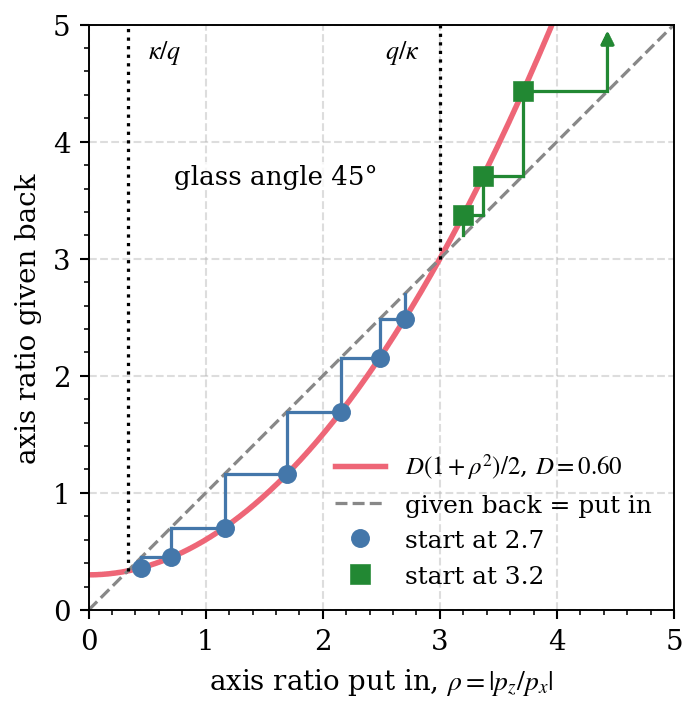

An atom in vacuum, close above lossless glass of index 1.5, can send light into the glass beyond the critical angle. Let its dipole rotate in a plane normal to the surface, with components $p_x$ along the surface and $p_z$ along the normal, a quarter cycle apart. In that plane, at one glass angle on either side of the normal, Maxwell's equations give the amplitudes

$$A_\pm\propto\kappa\pm q\rho,\qquad \rho=|p_z/p_x|,$$

where $q$ is the wavenumber along the surface and $\kappa$ the decay constant of the evanescent wave in the vacuum. The plus sign belongs to the favoured side.

Two different experiments probe this formula. In the first, the dipole is circular, $\rho=1$, and two detectors compare the powers: $D=(P_+-P_-)/(P_++P_-)=2\kappa q/(q^2+\kappa^2)$. In the second, a single detector watches the weaker side while the ellipse is adjusted until the light there vanishes, at $\rho_0=\kappa/q$. Eliminating $\kappa$ and $q$ connects the results:

$$D=\frac{2\rho_0}{1+\rho_0^2},\qquad\text{or}\qquad \rho_0=\frac{D}{2}\left(1+\rho_0^2\right).$$

The right-hand side of the last equation is the solid curve, drawn for the calculated contrast at 45°. Its solutions are the crossings with the dashed diagonal. There are two, because replacing $\rho_0$ by $1/\rho_0$ leaves $D$ unchanged. Contrast alone therefore offers two ellipses, one long along the surface and one long along the normal.

Only the lower crossing extinguishes the weaker side. At the upper one, $\rho=q/\kappa$, and the powers stand in the ratio

$$\frac{P_-}{P_+}=\left(\frac{\rho^2-1}{\rho^2+1}\right)^2.$$

Insert the position of that crossing, read from the horizontal axis, and the result is 0.64: the side that should be dark receives nearly two thirds as much power as the other. Yet both ellipses carry the same normalized spin, $2\rho/(1+\rho^2)$. Spin does not fix the directionality by itself; the orientation of the ellipse matters too.

The staircases show how to calculate the useful solution from a measured $D$. Put in a trial ratio, take the value given back, and put that in again. The blue sequence begins just below the upper crossing and still descends to the null ellipse; the green one begins just above and runs away. The slope of the curve, $D\rho$, explains the difference. At the two crossings it equals

$$\frac{2\kappa^2}{q^2+\kappa^2}\quad\text{and}\quad\frac{2q^2}{q^2+\kappa^2}.$$

Since $\kappa<q$ for every evanescent wave here, the first is always below 1 and the second always above. Multiply $D$ by the lower crossing's position to find the convergence rate: near the end, each step leaves about one fifth of the error. A power comparison made with a circular dipole has thus predicted the setting for a null measurement with an elliptical one, at that same glass angle.